# Harmonic-moment sum rule for nonlinear diffusion through a slot

## Statement

A dopant enters the half-space $y>0$ through a slot $|x|<a$ in a mask that covers the rest of the plane $y=0$. The slot is long in the third direction, so the concentration $C(x,y,t)$ depends on two coordinates. Elliptic coordinates $\mu\ge 0$, $0\le\nu\le\pi$ are defined by
$$x=a\cosh\mu\cos\nu,\qquad y=a\sinh\mu\sin\nu .$$
Write
$$\Phi(C)=\int_0^{C}D(C')\,dC',\qquad \Phi_s=\Phi(C_s),$$
where $C_s$ is the concentration held at the slot. Then at every time $t>0$
$$\boxed{\;\int_{y>0}\mu\,C\,dA=\pi t\int_0^{C_s}D(C)\,dC=\pi\,\Phi_s\,t\;}$$

The left side is the harmonic moment $M(t)$ of the profile. It has the unit of an inverse length, because $C$ counts atoms per volume and the integral covers a cross-section.

For a singly ionised acceptor whose diffusivity at uniform hole density $p$ is $d(p)=d_0+d_1\,p/n_i$, with the built-in field included,
$$\Phi_s=2d_0\,(p_s-n_i)+d_1\,\frac{p_s^2-n_i^2}{n_i},\qquad p_s=\frac{C_s}{2}+\sqrt{\frac{C_s^2}{4}+n_i^2}.$$
This is the form for boron in silicon with a linear hole-density enhancement. Here $n_i$ is the intrinsic carrier density at the diffusion temperature.

## Premises

1. **Transport.** In $y>0$ the concentration obeys $\partial_t C=\nabla\cdot\big(D(C)\nabla C\big)$, without sources, sinks or precipitation.
2. **Diffusivity.** On $0\le C\le C_s$ the function $D$ is continuously differentiable and $0<D_{\min}\le D(C)\le D_{\max}$. It has no explicit dependence on position or time.
3. **Boundary and initial values.** $C=C_s$ on the slot for $t>0$. The mask reflects: $\partial_y C=0$ at $y=0$, $|x|>a$. The half-space is undoped at $t=0$.
4. **Regularity.** $0\le C\le C_s$. For $t>0$ the solution is continuous up to the slot. Away from the slot it has continuous second space derivatives and a continuous time derivative, up to the mask and down to $t=0$.

Since $\nabla\Phi=D(C)\nabla C$, the transport equation reads
$$\partial_t C=\nabla^2\Phi .\tag{1}$$

## Geometry of the weight

The line $\mu=0$ gives $y=0$, $x=a\cos\nu$, which is the slot. The lines $\nu=0$ and $\nu=\pi$ give $y=0$, $x=\pm a\cosh\mu$, which is the mask. A curve of constant $\mu>0$ is a half-ellipse of depth $a\sinh\mu$ and half-width $a\cosh\mu$, with its foci at the slot edges.

The distances from a point to the two slot edges are $r_\mp=a(\cosh\mu\mp\cos\nu)$, because
$$(x\mp a)^2+y^2=a^2(\cosh\mu\mp\cos\nu)^2 .$$
Their sum is $2a\cosh\mu$. The weight at any point therefore follows from two distances:
$$\mu=\operatorname{arcosh}\frac{r_-+r_+}{2a}.$$

The map is conformal, since $x+iy=a\cosh(\mu+i\nu)$. Its area factor is
$$w(\mu,\nu)=\frac{\partial(x,y)}{\partial(\mu,\nu)}=a^2(\sinh^2\mu+\sin^2\nu),$$
so that
$$dA=w\,d\mu\,d\nu,\qquad \nabla^2=\frac1w\left(\partial_\mu^2+\partial_\nu^2\right).\tag{2}$$
Equation (2) shows that $\mu$ is harmonic. It vanishes on the slot, and its normal derivative vanishes on the mask.

## Proof

### Step 1: the concentration decays fast at large distance

Let $r=\sqrt{x^2+y^2}$ and choose any $\beta>0$. In the region $r>a$, $y>0$ the claim is
$$\Phi(C)\le U,\qquad U=\Phi_s\exp\!\big[\beta(a-r)+D_{\max}\beta^2t\big].\tag{3}$$

The function $u=\Phi(C)$ satisfies $\partial_t u=D\,\partial_t C=D\nabla^2u$ by (1). For the comparison function,
$$\nabla^2U=\left(\beta^2-\frac{\beta}{r}\right)U\le\beta^2U,\qquad \partial_tU=D_{\max}\beta^2U .$$
Because $0<D\le D_{\max}$, this gives $\partial_tU\ge D\nabla^2U$. The difference $W=U-u$ therefore obeys $\partial_tW-D\nabla^2W\ge0$.

At $t=0$ and $r>a$, $W=U>0$. As $r\to a$, $U$ tends to a value of at least $\Phi_s$ while $u\le\Phi_s$, so the lower limit of $W$ is not negative. On the mask $\partial_yW=0$, because $U$ depends on $r$ and $t$ alone and $r$ is even in $y$.

To exclude negative values of $W$ inside, take $\varepsilon>0$ and set $V=W+\varepsilon(r^2+5D_{\max}t)$. Since $\nabla^2r^2=4$,
$$\partial_tV-D\nabla^2V\ge\varepsilon(5D_{\max}-4D)>0 .$$
$W$ is bounded below, so $V$ grows without limit as $r\to\infty$. If $V$ were negative somewhere in a finite time interval, it would attain a negative minimum at a finite point with $r>a$ and $t>0$. There $\partial_tV\le0$ and $\nabla^2V\ge0$, which contradicts the strict inequality. A minimum on the mask becomes an interior one after even reflection in $y$, and the same contradiction results. Hence $V\ge0$. Letting $\varepsilon\to0$ gives $W\ge0$, which is (3).

Premise 2 gives $\Phi(C)\ge D_{\min}C$. The identity $r^2=a^2(\sinh^2\mu+\cos^2\nu)$ gives $r\ge a\sinh\mu$. For $\sinh\mu>1$ it follows that
$$C\le\frac{\Phi_s}{D_{\min}}\exp\!\big[\beta a(1-\sinh\mu)+D_{\max}\beta^2t\big].\tag{4}$$
The area factor satisfies $w\le a^2\cosh^2\mu$. The bound (4) therefore makes $\int\mu\,C\,dA$ converge at every $t$.

### Step 2: reduction to one coordinate

Define the content per unit $\mu$ and the time-integrated potential:
$$N(\mu,t)=\int_0^\pi w\,C\,d\nu,\qquad G(\mu,t)=\int_0^t\!\int_0^\pi\Phi\big(C(\mu,\nu,t')\big)\,d\nu\,dt' .$$
By (2), the harmonic moment is
$$M(t)=\int_0^\infty\mu\,N(\mu,t)\,d\mu .$$

Multiply (1) by $w$ and integrate over $\nu$ at fixed $\mu>0$:
$$\partial_tN=\partial_\mu^2\int_0^\pi\Phi\,d\nu+\Big[\partial_\nu\Phi\Big]_{\nu=0}^{\nu=\pi}.$$
On the mask $\partial_\nu x=-a\cosh\mu\sin\nu=0$ and $\partial_\nu y=a\sinh\mu\cos\nu=\pm a\sinh\mu$. There $\partial_\nu\Phi=\pm a\sinh\mu\,D\,\partial_yC=0$, so the bracket vanishes. Integration over time, with $N(\mu,0)=0$, gives
$$\partial_\mu^2G(\mu,t)=N(\mu,t),\qquad \mu>0.\tag{5}$$
The nonlinearity of $D$ now sits entirely inside $G$.

### Step 3: two integrations from infinity

By (3), $G\to0$ as $\mu\to\infty$. By (4), $N$ is integrable at large $\mu$, so (5) shows that $\partial_\mu G$ has a finite limit there. A non-zero limit would make $G$ unbounded, hence the limit is zero. Integrating (5) once gives
$$\partial_\mu G(\mu,t)=-\int_\mu^\infty N(s,t)\,ds .$$
Integrating again and exchanging the order of the integrals, which is allowed because $N\ge0$, gives
$$G(\mu,t)=\int_\mu^\infty(s-\mu)\,N(s,t)\,ds .\tag{6}$$

### Step 4: the limit at the slot

Let $\mu\to0$ in (6). On the right, the weight $s-\mu$ on $s>\mu$ increases to $s$. By monotone convergence the integral tends to $\int_0^\infty sN\,ds=M(t)$.

On the left, continuity at the slot gives $\Phi\to\Phi_s$ for each $t'>0$ and each $\nu$. Since $0\le\Phi\le\Phi_s$, dominated convergence gives
$$G(\mu,t)\to\int_0^t\!\int_0^\pi\Phi_s\,d\nu\,dt'=\pi\Phi_s t .$$
Equating the two limits yields $M(t)=\pi\Phi_st$, which proves the sum rule. $\blacksquare$

The factor $\pi$ is the range of $\nu$ along the slot. The argument uses no gradient at the slot edges and no value of the entering flux.

## Consistency with the planar case

Let the whole surface $y=0$ be open and held at $C_s$, with the other premises unchanged. The profile then depends on $y$ and $t$. The function $H(y,t)=\int_0^t\Phi\,dt'$ satisfies $\partial_y^2H=C$. The comparison function $\Phi_s\exp(-\beta y+D_{\max}\beta^2t)$ supplies the decay, and Steps 3 and 4 give
$$\int_0^\infty y\,C\,dy=\Phi_s t .\tag{7}$$

Close to the slot $y\simeq\mu\,a\sin\nu$ and $a\sin\nu\simeq\sqrt{a^2-x^2}$, so the leading form of the weight is $\mu\simeq y/\sqrt{a^2-x^2}$. Placing the planar profile below each point of the slot with this leading weight gives
$$\int_{-a}^{a}\frac{dx}{\sqrt{a^2-x^2}}\int_0^\infty y\,C\,dy=\pi\Phi_st ,$$
the same right side as the sum rule.

## Consequences

**Equal moments.** Two diffusivity laws with the same $\Phi_s$ give the same $M(t)$ for the same slot and time. A constant diffusivity $\bar D=\Phi_s/C_s$ reproduces the moment of the nonlinear law.

**Mean weight.** Let $Q(t)=\int C\,dA$ be the dose per unit length of slot. The dose-weighted mean of $\mu$ is
$$\langle\mu\rangle=\frac{\pi\Phi_st}{Q(t)} .$$

**Non-uniform slot.** Let the slot concentration be a continuous function $c(x,t)$ with $0\le c\le C_s$. Steps 1 to 3 stand unchanged. In Step 4 the limit of $\Phi$ becomes $\Phi(c)$, and $x=a\cos\nu$ gives
$$M(t)=\int_0^t\!\int_{-a}^{a}\frac{\Phi\big(c(x,t')\big)}{\sqrt{a^2-x^2}}\,dx\,dt' .$$

**Ceiling on the doped half-ellipse.** Suppose $C\ge C_1>0$ throughout the half-ellipse $\mu<m$. Because $\mu C\ge0$ elsewhere,
$$M(t)\ge C_1\int_{\mu<m}\mu\,dA .$$
Integration of $w$ over $\nu$ gives $\tfrac{\pi}{2}a^2\cosh2\mu$, and therefore
$$\int_{\mu<m}\mu\,dA=\frac{\pi a^2}{2}\int_0^m\mu\cosh2\mu\,d\mu=\frac{\pi a^2}{8}B(m),$$
$$B(m)=2m\sinh2m-\cosh2m+1 .$$
With the sum rule this becomes
$$B(m)\le\frac{8\,\Phi_s\,t}{C_1a^2}.\tag{8}$$
Since $B'(m)=4m\cosh2m>0$, equality in (8) defines one value $m_1$. No half-ellipse with $m>m_1$ can be doped to $C_1$ throughout at time $t$. The corresponding depth is $a\sinh m_1$, and the reach under each side of the mask is $a(\cosh m_1-1)$.

## The integral for a hole-enhanced acceptor

The model of boron in silicon adds these premises: every dopant atom is a singly ionised acceptor, the material is locally neutral, carriers follow Boltzmann statistics in equilibrium, and the acceptor's mobility obeys the Einstein relation. The temperature is uniform and constant. The function $d(p)$ is the diffusivity at uniform hole density, so the field effect is not already contained in it.

With elementary charge $e$ and electric field $\mathbf E$, the flux of the negative acceptors is
$$\mathbf J=-d(p)\left(\nabla C+\frac{e\,C}{k_BT}\mathbf E\right).$$
Zero hole current requires $\mathbf E=(k_BT/e)\,\nabla p/p$. Substitution gives
$$\mathbf J=-d(p)\left(\nabla C+\frac{C}{p}\nabla p\right)=-\frac{d(p)}{p}\nabla(Cp).$$

The electron density is $n_i^2/p$, so neutrality reads $C=p-n_i^2/p$, or $Cp=p^2-n_i^2$. Its positive root is
$$p=\frac C2+\sqrt{\frac{C^2}{4}+n_i^2}.$$
Since $\nabla(Cp)=2p\nabla p$,
$$\mathbf J=-2\,d(p)\,\nabla p .\tag{9}$$

Neutrality also gives $dC/dp=1+n_i^2/p^2$. Equation (9) is therefore $\mathbf J=-D(C)\nabla C$ with
$$D(C)=\frac{2p^2}{p^2+n_i^2}\,d(p).$$
For $d_0,d_1>0$ this function is smooth, positive and bounded on $0\le C\le C_s$, as Premise 2 demands. Changing the variable from $C$ to $p$, with $p=n_i$ at $C=0$, gives
$$\Phi_s=\int_0^{C_s}D\,dC=2\int_{n_i}^{p_s}\left(d_0+d_1\frac{p}{n_i}\right)dp=2d_0(p_s-n_i)+d_1\frac{p_s^2-n_i^2}{n_i},$$
which is the stated form.

## Numerical illustration

Consider a model acceptor with the linear enhancement used for boron in silicon. Its three material parameters are assumed, so the results belong to the model.

| Quantity | Value | Status |
|---|---|---|
| intrinsic density $n_i$ | 10¹⁹ cm$^{-3}$ | assumed |
| $d_0$ | 10⁻¹⁵ cm$^2$/s | assumed |
| $d_1$ | 10⁻¹⁴ cm$^2$/s | assumed |
| slot concentration $C_s$ | 10²⁰ cm$^{-3}$ | given |
| slot half-width $a$ | 100 nm | given |
| diffusion time $t$ | 1800 s | given |
| reference level $C_1$ | 5 × 10¹⁹ cm$^{-3}$ | given |

1. **Hole density at the slot.** Neutrality gives $p_s=$ 1.010 × 10²⁰ cm$^{-3}$.
2. **Diffusivity integral.** The two terms are $2d_0(p_s-n_i)=$ 1.82 × 10⁵ cm$^{-1}$ s$^{-1}$ and $d_1(p_s^2-n_i^2)/n_i=$ 1.01 × 10⁷ cm$^{-1}$ s$^{-1}$. Their sum is $\Phi_s=$ 1.03 × 10⁷ cm$^{-1}$ s$^{-1}$.
3. **Equivalent constant diffusivity.** $\bar D=\Phi_s/C_s=$ 1.03 × 10⁻¹³ cm$^2$/s.
4. **Harmonic moment.** The sum rule gives $M=\pi\Phi_st=$ 5.81 × 10¹⁰ cm$^{-1}$.
5. **Ceiling on the doped half-ellipse.** The right side of (8) is 29.6, and equality holds at $m_1=$ 1.62. A confocal half-ellipse doped to at least $C_1$ throughout can be no deeper than $a\sinh m_1=$ 243 nm. It can reach no farther than $a(\cosh m_1-1)=$ 163 nm under each side of the mask.

Step 5 of this illustration, the ceiling on the doped half-ellipse, is plotted against the diffusion time $t$ for $a=$ 100 nm, $C_s=$ 10²⁰ cm$^{-3}$ and $C_1=$ 5 × 10¹⁹ cm$^{-3}$, with the material parameters of the table. Both ceilings rise with time, and the greatest possible depth exceeds the greatest possible reach under each side of the mask throughout. The vertical line marks the diffusion time of the example, $t=$ 1800 s.

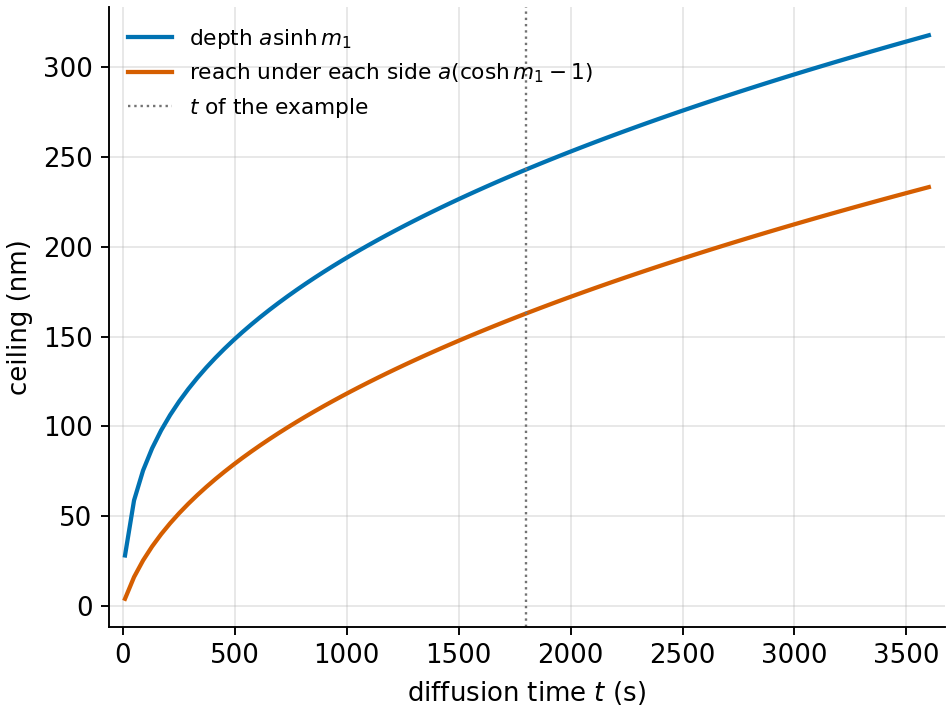

The moment and both ceilings follow from the slot data and one integral of the diffusivity, without solving the nonlinear diffusion equation.